# Charge in the interlayer and the depolarisation field of ferroelectric HfO₂ on GeO₂

## Statement

A polar layer of thickness $t_F$ and background permittivity $\varepsilon_b$ carries a uniform, fixed polarisation $P$. It lies on a dielectric of thickness $t_D$ and permittivity $\varepsilon_D$, between short-circuited ideal metal electrodes of equal work function. If the dielectric and its interface with the polar layer hold no charge, the field in the polar layer is

$$E_0=-\frac{P\,t_D}{\varepsilon_0(\varepsilon_b t_D+\varepsilon_D t_F)} .$$

The assumption examined here is the absence of charge. Let the interface hold $D_i$ electron states per area and energy, and let the dielectric hold $g$ states per volume and energy, both in equilibrium with the electrodes. To first order in these densities,

$$E\simeq E_0(1-\kappa),\qquad 
\kappa=\frac{q^2\left(D_i+\tfrac13 g\,t_D\right)t_D t_F}{\varepsilon_0(\varepsilon_b t_D+\varepsilon_D t_F)} .$$

The states weaken the depolarisation field. A state spread through the dielectric counts one third as much, on average, as a state at the interface. For the model stack below, $\kappa$ is 13.4 %.

**Conventions.** The coordinate $z$ runs from the dielectric-side electrode at $z=0$, through the interface at $z=t_D$, to the other electrode at $z=t_D+t_F$. Fields and $P$ are positive along $+z$, and $P>0$ unless stated otherwise. The potential $\phi$ is zero on both electrodes, $q>0$ is the elementary charge, and permittivities without the factor $\varepsilon_0$ are relative. The capacitances per area are

$$C_F=\frac{\varepsilon_0\varepsilon_b}{t_F},\quad C_D=\frac{\varepsilon_0\varepsilon_D}{t_D},\quad C_i=q^2D_i,\quad C_v=q^2g\,t_D .$$

In these terms $\kappa=(C_i+C_v/3)/(C_F+C_D)$.

## Where the assumption enters

The charge-free result rests on two equations:

$$E_Ft_F+E_Dt_D=0,\qquad \varepsilon_0\varepsilon_bE_F+P=\varepsilon_0\varepsilon_DE_D .$$

The first is the short circuit. Its product $E_Dt_D$ requires a constant field in the dielectric, hence no volume charge there. The second is the continuity of the displacement, hence no sheet charge at the interface. Eliminating $E_D=-E_Ft_F/t_D$ gives $E_F=E_0$. The interface potential is then

$$\phi_0=E_0t_F=-\frac{P}{C_F+C_D} .$$

Now admit a volume charge $\rho(z)$ in the dielectric and a sheet charge $\sigma$ at the interface. Poisson's equation reads $\varepsilon_0\varepsilon_D\phi''=-\rho$. Multiply it by $z$ and integrate by parts, with $\phi(0)=0$ and $\phi_i=\phi(t_D)$:

$$t_D\,\phi'(t_D)-\phi_i=-\frac{1}{\varepsilon_0\varepsilon_D}\int_0^{t_D}z\,\rho\,dz .$$

The polar layer has the uniform field $E=\phi_i/t_F$. Gauss's law at the interface, with $E_D=-\phi'$ just below it, gives

$$C_F\phi_i+P+\varepsilon_0\varepsilon_D\phi'(t_D)=\sigma .$$

Inserting $\phi'(t_D)$ yields

$$\phi_i=\frac{-P+Q}{C_F+C_D},\qquad Q=\sigma+\int_0^{t_D}\frac{z}{t_D}\,\rho(z)\,dz .$$

The charge therefore acts through the single quantity $Q$. Charge at the interface has full weight, and charge at the electrode has none.

## The charge that the potential draws in

The result for $Q$ needs a rule for the charge. Take independent one-electron states of constant density from $W$ below to $W$ above the common Fermi level when $\phi=0$. A fixed background makes them neutral at that potential. A local potential $\phi$ shifts their energies by $-q\phi$. With $\beta=1/(k_BT)$ and Fermi occupation, the number of electrons per unit density of states is

$$\int_{-W}^{W}\frac{d\epsilon}{1+e^{\beta(\epsilon-q\phi)}}
=W+q\phi+\frac1\beta\ln\frac{1+e^{-\beta(W+q\phi)}}{1+e^{-\beta(W-q\phi)}} .$$

The neutral value is $W$. When $\beta(W-|q\phi|)\gg1$, both exponentials drop out and the excess is $q\phi$. Each excess electron carries $-q$, so

$$\rho=-q^2g\,\phi,\qquad \sigma=-q^2D_i\,\phi_i .$$

Temperature has cancelled from the response under this condition.

## First correction

At zeroth order the potential in the dielectric is linear, $\phi(z)=\phi_0z/t_D$. The charge it draws in gives

$$Q\simeq-q^2\phi_0\left[D_i+\int_0^{t_D}g\left(\frac{z}{t_D}\right)^2dz\right] .$$

One factor $z/t_D$ comes from the potential that fills the state. The other comes from the leverage of the resulting charge on the interface potential. For constant $g$ the integral is $g\,t_D/3$. Since $\phi_0=-P/(C_F+C_D)$, this means $Q\simeq\kappa P$. Dividing $\phi_i$ by $t_F$ gives $E\simeq E_0(1-\kappa)$, which proves the statement. The correction to the field is

$$\Delta E=-\kappa E_0=
\frac{P\,q^2\left(D_i+\tfrac13g\,t_D\right)t_D^2\,t_F}
{\varepsilon_0^2(\varepsilon_bt_D+\varepsilon_Dt_F)^2} .$$

It points along $P$, against the depolarisation field. The fraction $\kappa$ does not contain $P$.

## Closed form and a bound

For constant $g$, the linear response turns Poisson's equation into

$$\phi''=\frac{u^2}{t_D^2}\phi,\qquad u^2=\frac{C_v}{C_D} .$$

The solution with $\phi(0)=0$ is $\phi=\phi_i\sinh(uz/t_D)/\sinh u$. Gauss's law at the interface then gives

$$\frac{E}{E_0}=r=\frac{C_F+C_D}{C_F+C_i+C_D\,u\coth u} .$$

As $u\to0$, $u\coth u=1+u^2/3+O(u^4)$. The term $C_Du^2/3=C_v/3$ reproduces the first correction.

The closed form also fixes the side on which the first-order result errs. In the power series of $(1+u^2/3)\sinh u-u\cosh u$, the coefficient of $u^{2k+1}$, multiplied by $(2k+1)!$, is

$$1+\frac{2k(2k+1)}3-(2k+1)=\frac{4k(k-1)}3\ge0 ,\qquad k=0,1,2,\ldots$$

Hence $u\coth u\le1+u^2/3$. The series of $u\cosh u-\sinh u$ also has no negative coefficient, so $u\coth u\ge1$. Together,

$$1-\kappa\le\frac1{1+\kappa}\le r\le1 .$$

The first-order formula thus never understates the reduction of the field within the linear-response model. The bound also gives $|\phi(z)|\le|\phi_i|\le|\phi_0|$, so the condition on $W$ need only be checked at $|\phi_0|$.

## Size for HfO₂ on GeO₂

The GeO₂ interlayer is 1 nm thick. The other data define a model stack and are assumed:

| Assumed quantity | Value |
|---|---|
| HfO₂ thickness $t_F$ | 10 nm |
| Background permittivity $\varepsilon_b$ | 30 |
| GeO₂ permittivity $\varepsilon_D$ | 6 |
| Polarisation $P$ | 0.1 C/m² |
| Interface states $D_i$ | 5 × 10¹² cm⁻² eV⁻¹ |
| Volume states $g$ | 5 × 10¹⁹ cm⁻³ eV⁻¹ |
| Half-width $W$ of the state distribution | 2 eV |
| Temperature $T$ | 300 K |

Without charge, the field is $E_0$ = −0.125 V/nm and the interface potential is −1.25 V. At this potential the larger exponential in the occupation formula is 3.0 × 10⁻¹³, so the linear response applies to the model.

The capacitances are $C_F$ = 0.0266 F/m², $C_D$ = 0.0531 F/m², $C_i$ = 0.00801 F/m² and $C_v$ = 0.00801 F/m². They give these reductions of the field magnitude:

| States included | First order, $\kappa$ | Closed form, $1-r$ |
|---|---|---|
| Interface | 10.1 % | 9.13 % |
| Volume | 3.35 % | 3.21 % |
| Both | 13.4 % | 11.8 % |

With both kinds of state, the first correction is $\Delta E$ = 0.0168 V/nm, which brings the field to −0.109 V/nm. The closed form gives −0.111 V/nm. These values belong to the model stack with its assumed state densities.

The field ratio $E/E_0$ is plotted against the interface-state density $D_i$ in the closed form and to first order, with $g$ = 5 × 10¹⁹ cm⁻³ eV⁻¹, $t_D$ = 1 nm, $t_F$ = 10 nm, $\varepsilon_b$ = 30 and $\varepsilon_D$ = 6 held fixed. The two curves lie close together at low density. As $D_i$ grows, the first-order line falls increasingly below the closed form and so overstates the weakening of the field.

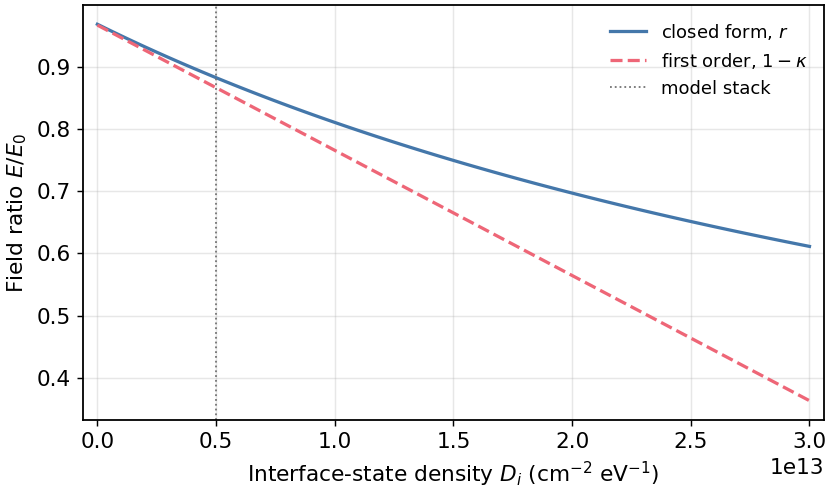

## Two consequences

**Thinner interlayers.** At fixed $D_i$, $g$ and $t_F$, the fraction $\kappa$ falls as $t_D$ falls, because both $t_Dt_F/(\varepsilon_bt_D+\varepsilon_Dt_F)$ and $g\,t_D/3$ fall. In the thin limit with $D_i>0$,

$$\kappa\to\frac{q^2D_i\,t_D}{\varepsilon_0\varepsilon_D} .$$

The charge-free field $E_0$ is itself proportional to $t_D$ in this limit, so $\Delta E$ vanishes as $t_D^2$.

**Sudden reversal.** Let the states equilibrate with $+P$, then reverse the polarisation to $-P$ while their charge stays fixed. Equilibrium gave $Q=P(1-r)$. After reversal the interface potential is

$$\phi_i=\frac{P+Q}{C_F+C_D}=|\phi_0|(2-r)\simeq|\phi_0|(1+\kappa) .$$

The field opposes the new polarisation with a magnitude above $|E_0|$. In the model stack it is 0.140 V/nm immediately after reversal. The same charge that weakens the depolarisation field in equilibrium strengthens it until the states refill.